# Better dielectric or better metal in a driven wire

## Question

A driver of constant resistance $R_d$ charges a wire of length $\ell>0$ and, at its far end, a transistor load $C_L$. The wire has resistance $r$ and capacitance $c$ per length. When does cutting the permittivity of the wire's insulation by a fraction $x$ reduce the delay more than cutting the metal's resistivity by the same fraction?

**Premises.** Leakage, inductance and the driver's own output capacitance are left out. The geometry is fixed, $c$ is proportional to the permittivity of the insulation, and $r$ is proportional to the resistivity. $R_d$ belongs to the driver and $C_L$ to the transistor gate, so neither changes with the wire's materials. All of $R_d, C_L, r, c$ are positive, and $0<x<1$.

**Convention.** For a voltage step $V_0$ applied to the uncharged circuit, the delay is the Elmore delay of the load voltage $v(t)$:

$$\tau=\int_0^\infty\left(1-\frac{v(t)}{V_0}\right)dt .$$

## Wrong attempt (its conclusion is false)

**Step 1.** The delay is

$$\tau=R_d(c\ell+C_L)+r\ell\left(\frac{c\ell}{2}+C_L\right).$$

**Step 2.** Capacitance is proportional to permittivity, so the cut changes $c\to(1-x)c$ and $C_L\to(1-x)C_L$.

**Step 3.** Each term of $\tau$ contains one capacitance, so the delay falls by $x\tau$.

**Step 4.** The resistivity cut changes $r\to(1-x)r$, and the delay falls by $x\,r\ell(c\ell/2+C_L)$.

**Step 5.** The first reduction exceeds the second by

$$xR_d(c\ell+C_L)>0 .$$

**Wrong answer:** the better dielectric wins for all values of $R_d$, $C_L$, $r$ and $c$.

## Symptom

Let $\ell\to0$. The wire and its insulation vanish, and the driver charges the transistor directly. Step 3 still promises a reduction of $xR_dC_L$. A change in an insulation that is no longer there cannot shorten the delay.

## Faulty line

The fault is in Step 2, in the replacement $C_L\to(1-x)C_L$. The load is a gate capacitance, set by the transistor and not by the insulation around the wire. The correct replacement is $c\to(1-x)c$ with $C_L$ unchanged. Steps 1 and 4 stand.

## Mended derivation

**Delay.** Let $i(z,t)$ be the current in the wire at distance $z$ from the driver. The voltage drops between source and load add up to

$$V_0-v(t)=R_d\,i(0,t)+\int_0^\ell r\,i(z,t)\,dz .$$

Every capacitance ends at the voltage $V_0$. The total charge that passes $z$ is therefore the final charge beyond it:

$$\int_0^\infty i(z,t)\,dt=V_0\left[c(\ell-z)+C_L\right].$$

Integrating the voltage equation over time and dividing by $V_0$ gives

$$\tau=R_d(c\ell+C_L)+\int_0^\ell r\left[c(\ell-z)+C_L\right]dz
=R_dc\ell+R_dC_L+\frac{rc\ell^2}{2}+r\ell C_L .$$

**Permittivity cut.** Only the terms with $c$ shrink:

$$\Delta_\varepsilon=x\left(R_dc\ell+\frac{rc\ell^2}{2}\right).$$

**Resistivity cut.** Only the terms with $r$ shrink:

$$\Delta_\rho=x\left(\frac{rc\ell^2}{2}+r\ell C_L\right).$$

**Comparison.** The term $rc\ell^2/2$ contributes equally to both and cancels:

$$\Delta_\varepsilon-\Delta_\rho=x\ell\,(R_dc-rC_L).$$

Since $x\ell>0$, the better dielectric wins exactly when

$$\boxed{R_dc>rC_L}$$

The better metal wins when the inequality is reversed, and equality gives a tie. The length scales the difference but does not enter the criterion. Because $\tau$ is linear in $c$ and in $r$ separately, the result holds for every $x$ between 0 and 1.

## Size of the error

Take a model molybdenum line 12 nm wide and 5 µm long, with a driver of 3000 Ω and a load of 1 fF. Its assumed parameters are a height of 24 nm, a resistivity of 250 Ω nm and a wire capacitance of 0.2 fF/µm. The metal fills the rectangular cross-section, so $r$ is the resistivity divided by width times height, or 868 Ω/µm.

The two sides of the criterion are

- $R_dc$ = 0.600 ps/µm
- $rC_L$ = 0.868 ps/µm

The second is larger, so the better metal wins in this model. For a cut of 10 % in either property, the delay of 12.5 ps falls as follows:

| Cut | Correct reduction (ps) | Wrong attempt (ps) |
|---|---|---|
| Permittivity | 0.517 | 1.25 |
| Resistivity | 0.651 | 0.651 |

The slip overstates the benefit of the dielectric by

$$xC_L(R_d+r\ell),$$

which is 0.734 ps here. The claimed benefit is 2.42 times the correct one, and the ranking is reversed: the wrong attempt chooses the dielectric, the correct criterion the metal. With the other parameters kept, the dielectric would win for loads below $R_dc/r$ = 0.691 fF.

At what load does the better metal overtake the better dielectric? The plot shows the delay reductions for a cut of 10 % in either property against $C_L$, with the driver at 3000 Ω, the line at 5 µm and its other parameters as above. The correct permittivity curve is flat and meets the rising resistivity curve at $C_L=R_dc/r$, whereas the wrong attempt's permittivity curve stays above the resistivity curve throughout.

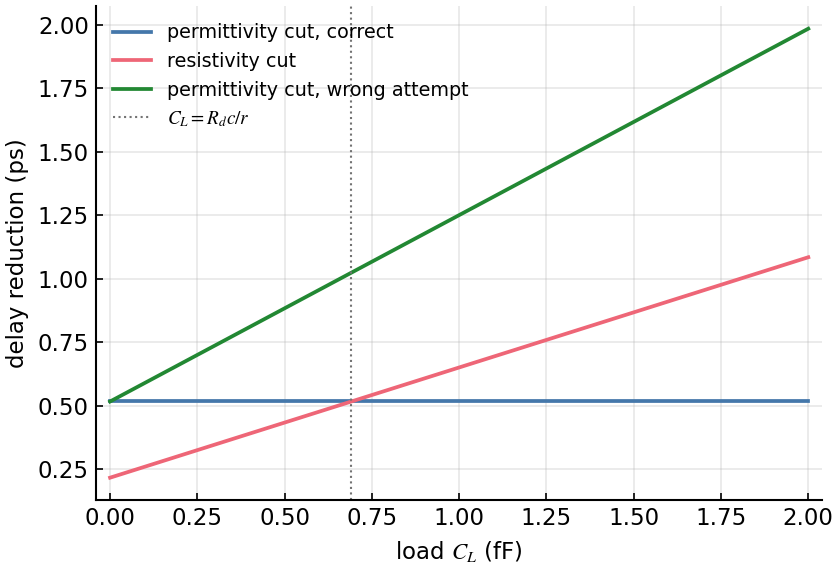

